Dear colleague,

For your three-tier stack with metal vias, the heat budget fits into three balance equations. Their solution shows what halving the inter-tier resistance does to the top tier, and what it leaves untouched.

**The model.** I number the tiers from the bottom and write $\theta_n$ for the steady temperature rise of tier $n$ above the heat sink. The premises are these:

- each tier has one temperature and dissipates the same power $Q$;
- heat leaves through the sink below, with no loss from the top or the sides;
- the resistance is $R_s$ from tier 1 to the sink and $R_i$ between neighbouring tiers, both independent of temperature.

Three tiers are the smallest stack that can show that the inter-tier part of the top-tier rise does not follow the linear law $QR_i(N-1)$, where $N$ is the number of tiers. This part will turn out to be $QR_i$ times 0, 1 and 3 for one, two and three tiers. The first two values fit the linear law; the third does not.

**The solution.** In each tier, the dissipated power equals the net heat flowing out:

$$
\begin{aligned}
Q&=\frac{\theta_1}{R_s}+\frac{\theta_1-\theta_2}{R_i},\\
Q&=\frac{\theta_2-\theta_1}{R_i}+\frac{\theta_2-\theta_3}{R_i},\\
Q&=\frac{\theta_3-\theta_2}{R_i}.
\end{aligned}
$$

Adding all three equations gives $\theta_1=3QR_s$: the sink path carries the heat of three tiers. Adding the last two gives $\theta_2-\theta_1=2QR_i$, and the last alone gives $\theta_3-\theta_2=QR_i$. Hence

$$
\theta_3=3QR_s+(2+1)QR_i=3Q(R_s+R_i).
$$

The lower interface has twice the temperature drop of the upper one because it carries twice the heat.

**Adding the vias.** Let the vias put a resistance $R_v$ in parallel with each $R_i$, while $Q$ and $R_s$ stay fixed. The combined resistance is $R_iR_v/(R_i+R_v)$, which equals $R_i/2$ when $R_v=R_i$. The top-tier rise becomes

$$
\theta_3'=3Q\left(R_s+\frac{R_i}{2}\right),\qquad
\frac{\theta_3-\theta_3'}{\theta_3}=\frac{R_i}{2(R_s+R_i)}.
$$

Since $R_s>0$, this fraction is below one half. Halving $R_i$ halves the inter-tier part, not the whole rise.

For numbers, I take a model block with assumed values $Q$ = 0.5 W per tier, $R_s$ = 10 K/W and, before the vias are added, $R_i$ = 4 K/W.

| Tier | Rise without vias (K) | Rise with vias (K) |
|---|---:|---:|
| 1 | 15 | 15 |
| 2 | 19 | 17 |
| 3 | 21 | 18 |

The top tier cools by 3 K, or 14.3 % of its original rise. The bottom tier does not change, because the same total heat still crosses the same $R_s$.

**Comparison with $N$ tiers.** The interface above tier $m$ carries the heat of the $N-m$ tiers above it. Summing the temperature drops from the sink to the top gives

$$
\theta_N=Q\left[NR_s+R_i\sum_{m=1}^{N-1}(N-m)\right]
=Q\left[NR_s+\frac{N(N-1)}{2}R_i\right].
$$

At $N=3$ the bracket is $3R_s+3R_i$, in agreement with the solved model. With vias at every interface, $R_i$ is replaced by $R_i/2$. The inter-tier part remains quadratic in $N$, with half the coefficient.

The sink part is linear in $N$. The two parts are equal when

$$
N=1+\frac{2R_s}{R_i}.
$$

For the assumed block this is 6.0 tiers without vias and 11 with them. Below that number the sink part is the larger one; above it, the inter-tier part is.

Equating the sink and inter-tier parts means finding where their curves cross when plotted against $N$, here with $Q$ = 0.5 W, $R_s$ = 10 K/W and, before the vias are added, $R_i$ = 4 K/W; only whole values of $N$ describe actual stacks. The vias halve the height of the inter-tier curve and leave the sink line where it is, so the crossing moves from 6.0 to 11 tiers.

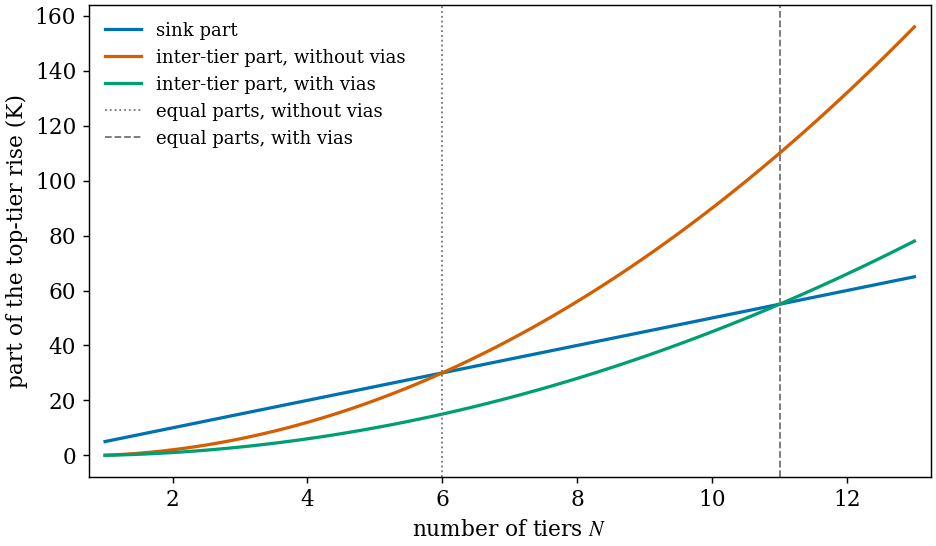

**A check you can make.** Power one tier at a time with the same $Q$ and read the temperature of the top tier. If tier $k$ is powered, its heat crosses $R_s$ and the $k-1$ interfaces below it. No heat crosses the interfaces above it, so every tier above has the temperature of tier $k$. The top-tier reading is therefore

$$
\theta_3^{(k)}=Q\left[R_s+(k-1)R_i\right].
$$

In the model, the readings for $k=1,2,3$ are 5 K, 7 K and 9 K without vias. With vias they are 5 K, 6 K and 7 K. The step between successive readings, divided by $Q$, gives the inter-tier resistance; the first reading divided by $Q$ gives $R_s$. Because the balance equations are linear, the three readings add up to the top-tier rise with all tiers on.

These runs thus separate the two resistances: vias that halve $R_i$ halve the step and leave the first reading unchanged.